Dear colleague,

The energy that connected quadruple excitations contribute at fifth order can be found without forming a quadruple amplitude and without dividing by a four-electron energy denominator. I derive this factorisation theorem first and then work it through for four electrons on a six-site Hubbard ring, where every amplitude is a fraction that you can check by hand.

Take a closed-shell determinant |0⟩ of canonical Hartree–Fock orbitals, with real matrix elements and a gap between occupied and empty levels. Write H = E_ref + H₀ + V, where E_ref = ⟨0|H|0⟩, H₀ is the Fock operator and V is the two-electron interaction, both normal-ordered with respect to |0⟩. Orders are counted in powers of V. The rank of a determinant |μ⟩ is the number of electrons moved out of |0⟩; ranks 1 to 4 are called singles, doubles, triples and quadruples. We have H₀|μ⟩ = D_μ|μ⟩, where D_μ > 0 is the sum of the particle energies minus the sum of the hole energies. Pₙ projects on rank n, and Rₙ = −Pₙ/H₀. With these orbitals V|0⟩ consists of doubles.

The coupled cluster state is exp(T)|0⟩, with T = T₁ + T₂ + …, where Tₙ raises the rank by n. The amplitudes obey ⟨μ|exp(−T) H exp(T)|0⟩ = 0, and the correlation energy is ⟨0|V(T₂ + ½T₁²)|0⟩. Expanding in V, one finds that T₂ begins at first order, T₁ and T₃ at second and T₄ at third:

T₂⁽¹⁾|0⟩ = R₂V|0⟩,   T₃⁽²⁾|0⟩ = R₃VT₂⁽¹⁾|0⟩,   T₄⁽³⁾|0⟩ = R₄|S⟩.   (1)

The source of the quadruples is |S⟩ = P₄[VT₃⁽²⁾ + ½V(T₂⁽¹⁾)²]_C|0⟩. The label C keeps the connected terms, which are the commutator [V,T₃] and the double commutator ½[[V,T₂],T₂]. Terms in which V acts directly on |0⟩ have rank above four, so

|S⟩ = P₄( VT₃⁽²⁾ + ½V(T₂⁽¹⁾)² − T₂⁽¹⁾VT₂⁽¹⁾ )|0⟩.   (2)

V lowers the rank by at most two, so T₄ is absent from the singles equation and higher ranks are absent from the doubles equation too. In the doubles equation T₄ adds the fourth-order term R₂VT₄⁽³⁾|0⟩, which changes the energy at fifth order. In the triples equation it changes T₃ at fourth order, hence T₂ at fifth and the energy at sixth. The fifth-order energy that is lost when T is cut off after T₃, the method called CCSDT, is therefore

E_Q = ⟨0|VR₂VT₄⁽³⁾|0⟩ = ⟨0|T₂⁽¹⁾†VR₄|S⟩.   (3)

Now we remove R₄. Let X_μ be the operator that creates the double |μ⟩, and let v_μ = ⟨μ|V|0⟩. The X_μ commute with one another. The part of V that raises the rank by two is Σ v_μX_μ, and T₂⁽¹⁾ = −Σ v_μX_μ/D_μ. A product X_μX_ν|0⟩ is either zero or a quadruple with excitation energy D_μ + D_ν. Hence

R₄VT₂⁽¹⁾|0⟩ = Σ v_μ v_ν X_μX_ν|0⟩ / [D_ν(D_μ + D_ν)],

summed over μ and ν. The numerator is symmetric in μ and ν, so we may average the rest over their exchange:

½(1/D_μ + 1/D_ν)/(D_μ + D_ν) = 1/(2D_μD_ν).

The double sum is now the square of a single sum. This is the theorem, given here with its adjoint:

R₄VT₂⁽¹⁾|0⟩ = ½(T₂⁽¹⁾)²|0⟩,   ⟨0|T₂⁽¹⁾†VR₄ = ½⟨0|(T₂⁽¹⁾†)².   (4)

Inserted in (3), it gives

E_Q = ½⟨0|(T₂⁽¹⁾†)² [VT₃⁽²⁾ + ½V(T₂⁽¹⁾)²]_C|0⟩.   (5)

The factorised quadruples correction, Qf, is defined by putting the converged CCSDT amplitudes in every position but one:

E_Qf = ½⟨0|T₂† T₂⁽¹⁾† [VT₃ + ½VT₂²]_C|0⟩.   (6)

Each converged amplitude differs from its leading term by terms at least one order higher. Thus (6) equals (5) at fifth order, and any difference begins at sixth.

Consider the cost for N orbitals. Equation (3) needs the N⁸ components of |S⟩, each with a further sum over an orbital, which makes N⁹ operations. In (5) and (6) each term is a closed network of tensors whose lines are summed indices, and we may contract them in any order. A contraction of two tensors costs N to the power of the number of distinct indices they carry.

In the T₃ term, V shares one line with T₃, and the other five lines of T₃ end on the two adjoint doubles operators. One of these therefore shares at least three lines with T₃. That contraction involves at most 6 + 4 − 3 = 7 indices and leaves three tensors joined by at most six lines.

In the T₂² term, V shares one line with each T₂. Of the other three lines of a T₂, at least two end on the same adjoint operator. That contraction involves at most six indices and leaves four tensors, with at most four indices each, joined by at most eight lines. Contracting two of them that share a line involves at most seven indices and leaves at most seven lines. Given the amplitudes, (5) and (6) thus cost at most N⁷. Forming T₃⁽²⁾, with six open indices and one sum, also costs N⁷.

For the model I take the Hubbard ring with sites j = 0, …, 5, hopping t > 0 and on-site repulsion U:

H = −t Σ (c†(j+1,σ) c(j,σ) + adjoint) + U Σ n(j,↑) n(j,↓).

It holds two electrons of each spin, four being the fewest that allow a quadruple excitation. To give them a closed shell I reverse the sign of the hopping on one bond, c(6,σ) = −c(0,σ). The orbitals are then plane waves with wave numbers k = (2m − 1)π/6, for m = 0, …, 5, and energies −2t cos k. With Δ = √3 t, the orbitals m = 0 and 1 lie at −Δ and are occupied, m = 2 and 5 lie at zero, and m = 3 and 4 lie at +Δ. The Hartree–Fock potential shifts all of them by U/3 and drops out of every D_μ.

Write |ab;cd⟩ for the determinant with spin-up electrons in orbitals a, b and spin-down electrons in c, d. It changes sign when the labels within a pair are exchanged, and |0⟩ = |01;01⟩. The part of the interaction that transfers no momentum is the constant 2U/3, so E_ref = −4Δ + 2U/3. The rest is V, which acts by one rule: raise one up label by q and lower one down label by q, modulo 6, multiply by U/6, and sum over the four choices of labels and over q = 1, …, 5.

The expansion parameter is λ = U/(6Δ). In the tables I set Δ = 1 and leave out the factor λⁿ of a quantity of order n.

V conserves a + b + c + d modulo 6. The sector of |0⟩ contains 39 determinants: the reference, no singles, 18 doubles, 12 triples and 8 quadruples. Hence T₁ = 0. Both H and |0⟩ are unchanged by the spin exchange |ab;cd⟩ → |cd;ab⟩ and by the reflection that replaces each label m by 1 − m. Determinants related by these operations have equal amplitudes, so I represent a class by one determinant and the count of its members.

By the rule, V|0⟩ contains the 14 doubles that move one electron of each spin, each with coefficient +1 when written as below. Their amplitudes in T₂⁽¹⁾ are −1/D, and those of the four same-spin doubles are zero. The second-order energy is therefore −(4/2 + 4/3 + 6/4)λ²Δ = −29λ²Δ/6. A second application of V gives Table 1, in which I leave out the reference and the four same-spin doubles.

Table 1. Matrix elements of VT₂⁽¹⁾.

    μ        rank   count   D    6⟨μ|VT₂⁽¹⁾|0⟩
    02;51    2      2       2    -5
    21;05    2      2       2    -9
    21;41    2      4       3    1
    03;41    2      2       4    -6
    31;04    2      2       4    -5
    31;31    2      2       4    -1
    02;24    3      4       4    -5
    21;23    3      4       4    1
    03;23    3      4       5    -5
    25;25    4      1       4    -12
    25;34    4      2       6    4
    34;34    4      1       8    -9
    35;24    4      2       6    -9
    45;23    4      2       6    -13

For example, V reaches |02;24⟩ from |21;41⟩, |03;41⟩, |04;04⟩ and |05;21⟩ with signs +, −, +, +, so its matrix element is −(1/3 − 1/4 + 1/4 + 1/2) = −5/6. Division by −D, as (1) prescribes, gives the three amplitudes of T₃⁽²⁾ in the order of the table: 5/24, −1/24 and 1/6.

You can now check the theorem on each quadruple. The determinant |45;23⟩ splits into two of the 14 doubles in three ways, all with positive sign. These are |05;21⟩ with |41;03⟩, |51;02⟩ with |04;31⟩, and |41;21⟩ with |05;03⟩. Their excitation energies are (2,4), (2,4) and (3,3), and each pair adds up to D = 6. The left side of the first equation in (4) is

[2(1/2 + 1/4) + (1/3 + 1/3)]/6 = 13/36.

The right side, in which the denominator 6 does not appear, is

2/(2·4) + 1/(3·3) = 13/36.

Table 2 does the same for all classes. Its left side is the matrix element from Table 1 divided by −D. Its right side is the sum of ±1/(DD′) over the splittings (D,D′), with the sign of the product of the two doubles. I call the common value L_μ.

Table 2. The two sides of (4), multiplied by 144.

    μ        splittings              left    right
    25;25    (2,2) twice             72      72
    25;34    (3,3), negative sign    -16     -16
    34;34    (4,4) three times       27      27
    35;24    (2,4) twice             36      36
    45;23    (2,4) twice, (3,3)      52      52

The source (2) has three terms. The first follows from applying the rule for V to the triples, and the second from applying it to the quadruples with amplitudes L_μ. In the third, each splitting contributes the amplitude of one double times the Table 1 matrix element of the other, taken both ways round and with the sign of the splitting. For |25;34⟩ this is −2(−1/3)(1/6) = 1/9. The same-spin doubles in VT₂⁽¹⁾|0⟩ contribute nothing, since T₂⁽¹⁾ would have to move a third electron of that spin.

Table 3. The terms of (2) and S_μ = ⟨μ|S⟩, multiplied by 144. The last column is the first plus the second minus the third.

    μ        VT₃⁽²⁾    ½V(T₂⁽¹⁾)²    T₂⁽¹⁾VT₂⁽¹⁾    S_μ
    25;25    -144      176           336            -304
    25;34    -96       -32           16             -144
    34;34    96        176           144            128
    35;24    -36       171           216            -81
    45;23    60        203           200            63

Equation (5) is the sum of count × L_μ × S_μ over these five rows. With the units restored, the result in closed form is

E_Q = −(91/144) λ⁵Δ = −9.03 × 10⁻⁶ U⁵/t⁴.   (7)

The triples supply -0.0509 and the two T₂ terms -0.5810 of the coefficient -0.6319 of λ⁵Δ. The unfactorised formula (3), which forms the amplitudes −S_μ/D_μ and contracts them with the quadruple rows of Table 1, gives -0.6319.

The ring also lets us check that (7) is what CCSDT misses. With T₁ = 0 and no rank above four, the CCSDT state is (1 + T₂ + T₃ + ½T₂²)|0⟩, and its equations are the Schrödinger equation projected on the reference, the doubles and the triples. Expanding them gives the fifth-order coefficient 0.0147. Rayleigh–Schrödinger theory with all 39 determinants gives -0.6173. The second minus the first is -0.6319, as (7) requires.

For finite coupling I solve the CCSDT equations by iteration and evaluate (6) with their amplitudes. I take the full correlation energy E_full as the lowest eigenvalue of H₀ + V among the 39 determinants, and write δ = E_full − E_CCSDT for the part that CCSDT misses.

At λ = 0.01, where U/t = 0.104 and E_full = −4.80 × 10⁻⁴ Δ:

δ = −5.801 × 10⁻¹¹ Δ,   E_Q = −6.319 × 10⁻¹¹ Δ,   E_Qf = −5.777 × 10⁻¹¹ Δ.

At λ = 0.02, where U/t = 0.208 and E_full = −0.00191 Δ:

δ = −1.700 × 10⁻⁹ Δ,   E_Q = −2.022 × 10⁻⁹ Δ,   E_Qf = −1.684 × 10⁻⁹ Δ.

The ratio δ/E_Q is 0.918 at the smaller coupling and 0.841 at the larger, and E_Qf/E_Q is 0.914 and 0.833. Sixth-order terms enter these ratios linearly in λ. Linear extrapolation to λ = 0 gives 0.995 for the first and 0.996 for the second, against the limit 1 that the general statement requires of both.

The energy δ that CCSDT misses is compared with the factorised correction E_Qf in the figure, both divided by the fifth-order value E_Q of the four-electron ring. The points are computed at λ = 0.01 and 0.02, and the straight lines through them are the linear extrapolations, which end close to 1 at λ = 0. At both couplings the two ratios lie much closer to each other than to 1, so E_Qf accounts for δ better than E_Q does.

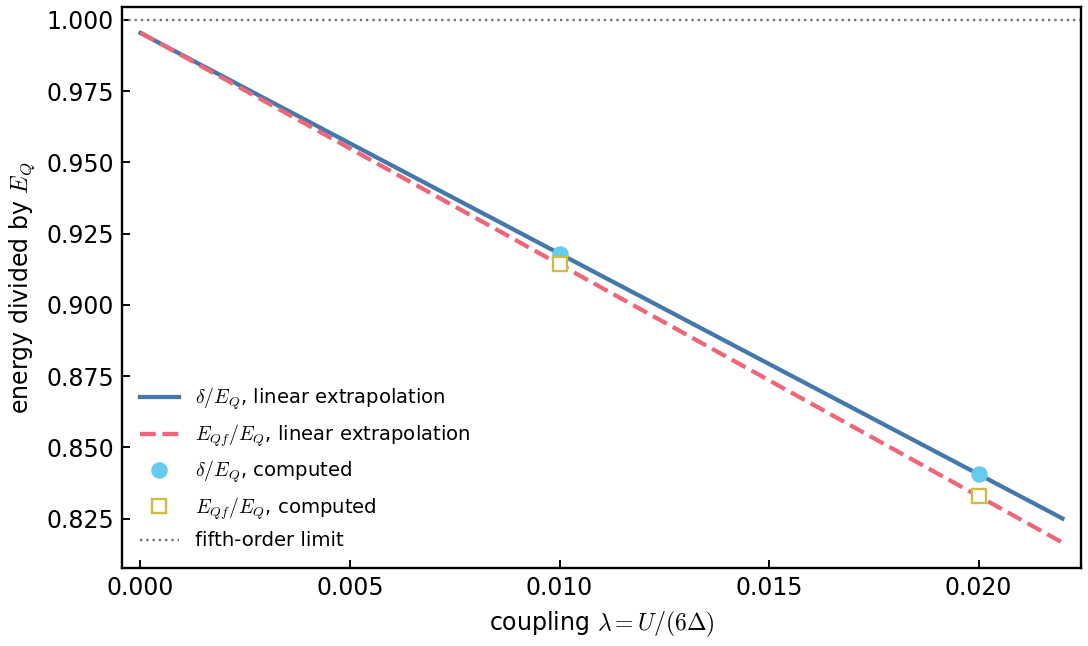

The value (7) depends on the filling. Take instead six electrons on the ring with no reversed bond, which also form a closed shell. There V = U Σ (n(j,↑) − ½)(n(j,↓) − ½). The substitution c(j,↓) → (−1)ʲ c†(j,↓) leaves H₀ and its ground state |0⟩ unchanged. It exchanges spin-down particles with spin-down holes, so it preserves the rank, and it turns V into −V. Since E_Q is of fifth degree in V, it equals its own negative. On the half-filled ring, therefore, (4) still holds for every quadruple but the sum (5) is zero, whereas on the four-electron ring the connected quadruples lower the fifth-order energy for U > 0 by the amount in (7).